Dear colleague,

The field that heats your levitated silicon drop also presses on it, and for a thin skin the two effects stand in a fixed ratio. Where the surface absorbs a mean power q per unit area, it feels a mean electromagnetic pressure

p = q/(ωd), with d = √(2/(μ₀σω)).   (1)

Here ω is the angular frequency of the coil current, σ the conductivity of the melt and d the skin depth. I derive this twice, first by adding up force and heat inside the melt, then by balancing energy and momentum from outside.

I use SI units and treat a patch of the surface as the plane z = 0, with the melt filling z > 0. The melt is at rest, has permeability μ₀ and obeys Ohm's law J = σE with a uniform, real σ. The magnetic field points along y, the electric field and the current along x, and in space they vary with z alone. Each field is the real part of a complex amplitude times exp(−iωt). Amplitudes are peak values, so the cycle mean of the product of two fields with amplitudes X and Y is ½ Re(XY*). By p I mean the cycle mean of the total electromagnetic force on the melt per unit surface area, counted positive inward.

First route: force and heat inside the melt

Without the displacement current, the laws of Ampère and Faraday read

μ₀J = −dB/dz,   dE/dz = iωB.

Differentiating the first and inserting J = σE and the second gives

d²B/dz² = −iμ₀σωB = −(2i/d²)B.

Since (1 − i)² = −2i, the solutions are exp(±(1 − i)z/d). I keep the one that decays into the melt and choose the origin of time so that its surface amplitude B₀ is real. Then

B = B₀ exp(−(1 − i)z/d),   J = (1 − i)B/(μ₀d).   (2)

The real magnetic field is B₀ exp(−z/d) cos(ωt − z/d), a damped pattern whose crests travel inward at the speed ωd. The current leads it by π/4 at every depth.

A current along x in a field along y feels a Lorentz force along +z, into the melt. Its mean per unit volume is

f = ½ Re(JB*) = [B₀²/(2μ₀d)] exp(−2z/d).   (3)

The mean Joule heat per unit volume is h = |J|²/(2σ). With |1 − i|² = 2 and σd² = 2/(μ₀ω), it becomes

h = [B₀²/(μ₀²σd²)] exp(−2z/d) = [ωB₀²/(2μ₀)] exp(−2z/d).   (4)

Force and heat have the same profile, and f = h/(ωd) at each depth. The integral of exp(−2z/d) from the surface to infinity is d/2, so

p = B₀²/(4μ₀),   q = ωd B₀²/(4μ₀).   (5)

Dividing one by the other removes B₀ and gives (1).

Second route: energy and momentum from outside

Replace the coil for the moment by a plane electromagnetic wave that arrives from vacuum at normal incidence. Its electric amplitude is E₁ and its intensity is I = ½ε₀cE₁². I will find what the melt takes up by comparing the reflected wave with the incident one, using neither the Lorentz force density nor the Joule heat density.

This time I keep the displacement current and give the melt the background permittivity ε₀. Conduction and displacement currents together are (σ − iωε₀)E, so the melt has a complex refractive index N = n + iκ with

N² = 1 + is,   s = σ/(ε₀ω).

The real and imaginary parts of this equation are

n² − κ² = 1,   2nκ = s,   (6)

and I take n and κ positive, so that the transmitted wave decays.

Let the reflected and transmitted electric amplitudes at the surface be ΓE₁ and τE₁. The ratio cB/E is 1 in the incident wave, −1 in the reflected wave and N in the transmitted wave. Continuity of the tangential fields E and B requires 1 + Γ = τ and 1 − Γ = Nτ. Hence Γ = (1 − N)/(1 + N), and the reflectance is

R = |Γ|² = [(n − 1)² + κ²]/[(n + 1)² + κ²].   (7)

Now take a column of unit cross-section that starts in the vacuum just outside the surface and reaches deep into the melt, where the fields have died away. In a periodic state the field energy and field momentum in the column return to their values after each cycle. Nothing varies along the surface, so the fluxes through the sides cancel. Whatever enters through the front face is therefore, on average, handed to the melt.

On that face E = (1 + Γ)E₁ and cB = (1 − Γ)E₁. The mean Poynting flux gives the absorbed power,

q = Re(EB*)/(2μ₀) = (1 − R)I.

The mean flux of z momentum, given by Maxwell's stress tensor, is the pressure,

p = (ε₀/4)(|E|² + c²|B|²) = (1 + R)I/c,

where I have used |1 + Γ|² + |1 − Γ|² = 2(1 + R). The intensity cancels in the ratio, and (7) gives

p/q = (1 + R)/[c(1 − R)] = (n² + κ² + 1)/(2nc).

By the first of equations (6), κ² + 1 = n², so

p/q = n/c.   (8)

The pressure is the absorbed power density divided by the phase velocity c/n in the melt.

Eliminating κ from (6) gives 4n²(n² − 1) = s², whose positive root for n² is [1 + √(1 + s²)]/2. The definition of d, with μ₀ε₀c² = 1, gives s/2 = c²/(ωd)². Inserting both in (8),

p = [q/(ωd)] √(1/s + √(1 + 1/s²)).   (9)

For large s the last factor is 1 + 1/(2s) to first order in 1/s, and (9) tends to (1).

It remains to put the coil back. Inside the melt, the decaying field that varies with z alone has a single free amplitude, which is fixed by the tangential magnetic field at the surface. A coil and a plane wave that produce the same surface field therefore produce the same interior fields, the same force and the same heat. The ratio found with the wave holds under the coil.

What each route assumes

Both routes rest on Maxwell's equations and on a local, linear Ohm's law, with σ uniform through the skin and permeability μ₀. Both take a single frequency and a periodic state, and in both q is the power absorbed by the melt itself. Both use a flat half-space. For a drop this is the thin-skin premise: d must be small compared with the radii of curvature, the depth of the liquid and the distance over which the field changes along the surface.

Both also take the melt to be at rest, which drops the motional term v × B from Ohm's law. From (2), the induced electric field has the magnitude |E| = |J|/σ = ωd|B|/√2. The premise is thus that flow and surface speeds are small compared with ωd.

The first route assumes in addition that the displacement current can be dropped, and it takes the Lorentz force and the Joule heat as its local laws. In return it tells you where they act: by (3) and (4), 86.5 percent of both the force and the heat lie within one skin depth of the surface.

The second route takes instead the conservation of energy and momentum, with the Poynting flux and the Maxwell stress evaluated in vacuum. It assumes the background permittivity ε₀, and it needs the argument that the surface field fixes the interior field in order to pass from the wave to the coil. It yields totals without a depth profile, but through (9) it gives the condition for dropping the displacement current, s ≫ 1, and the relative correction 1/(2s).

Consequences for your drop

Written out, (1) is

p = q √(μ₀σ/(2ω)).   (10)

At fixed q and σ the pressure falls as ω^(−1/2). At fixed surface field, (5) shows that the pressure is independent of frequency while the heating grows as ω^(1/2).

I represent the molten silicon by a model liquid with an assumed conductivity of 10⁶ S/m and an assumed density of 2500 kg/m³, so the following figures are the model's. At 300 kHz the skin depth is 0.919 mm, the speed ωd is 1.73 km/s, and the correction 1/(2s) is 8.3 × 10⁻¹². A patch absorbing 200 kW/m² feels 115 Pa, which corresponds to a surface amplitude of 24.1 mT. At 3 MHz the same heating brings 36.5 Pa.

The lift L is the surface integral of p times the vertical component of the inward normal. That component is at most 1, so with σ the same over the whole surface, L cannot exceed Q/(ωd), where Q is the total absorbed power. A drop of mass m supported by the field against gravity g must therefore absorb

Q ≥ mgωd,   (11)

whatever its shape and whatever the coil, provided the skin is thin.

For a definite geometry, assume that the drop stays a sphere of radius a. Let the applied field be axisymmetric, with amplitude B₁(1 − ζ/ℓ) on the vertical axis at height ζ above the centre. Take spherical coordinates r and θ, with θ measured from the upward vertical. Outside the drop B = ∇Φ, where Φ obeys Laplace's equation, and in the thin-skin limit the normal field vanishes at r = a. The solution is

Φ = B₁[(r + a³/(2r²)) cos θ − (r² + 2a⁵/(3r³))(3cos²θ − 1)/(4ℓ)].

Its tangential field at the surface is −(3/2)B₁ sin θ (1 − b cos θ), with b = 5a/(3ℓ). By (5), both p and q are proportional to (1 − u²)(1 − bu)², where u = cos θ. The integral of this function over u from −1 to 1 is 4(5 + b²)/15. Weighted with −u, the vertical component of the inward normal, the integral is 8b/15. Hence

L = [2b/(5 + b²)] Q/(ωd).   (12)

The bracket is largest at b = √5, where it equals 1/√5, so in this family of fields the sphere must absorb at least √5 mgωd.

For an assumed radius of 8 mm, the mass is 5.36 g and d/a is 0.11 at 300 kHz. With g = 9.81 m/s², and in the thin-skin limit, the bound (11) is 91.1 W and the least power that holds the sphere in a field of the family B₁(1 − ζ/ℓ) is 204 W. Both grow as ω^(1/2), so holding the same sphere in a field of this family at 3 MHz puts at least 644 W into it.

The gradient parameter b sets the power that the sphere absorbs when it is held, and the plot shows this power, from (12) with L = mg, for a = 8 mm at 300 kHz. It rises steeply at small b, where a nearly uniform field heats the sphere but hardly lifts it, and more slowly at large b, where at fixed B₁ the heating grows as b² and the lift only as b. Even its minimum, 204 W at b = √5, lies a factor √5 above the bound (11).

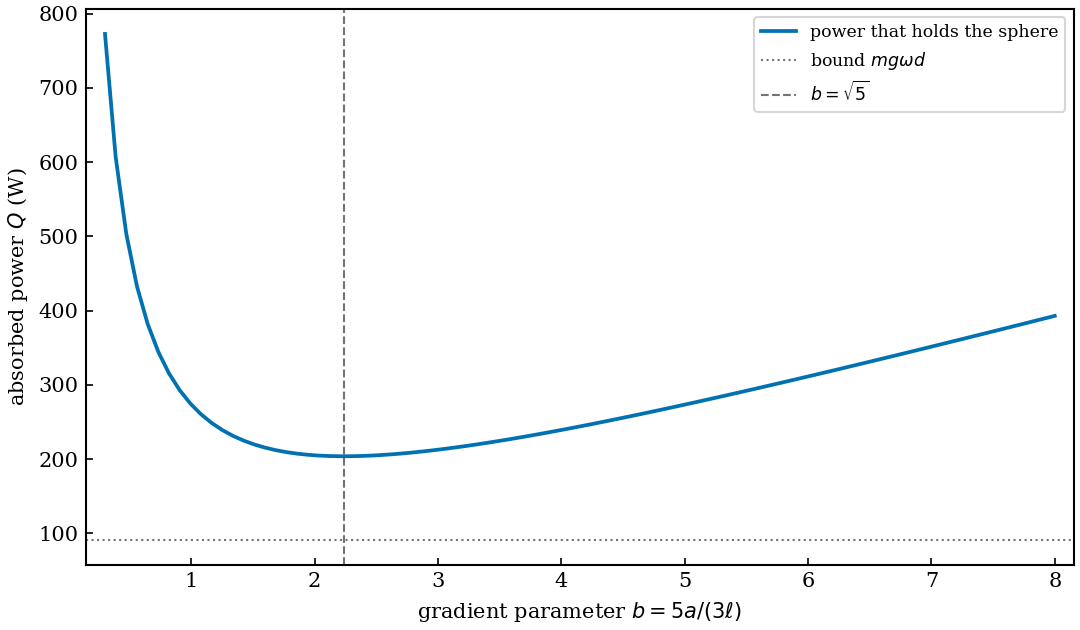

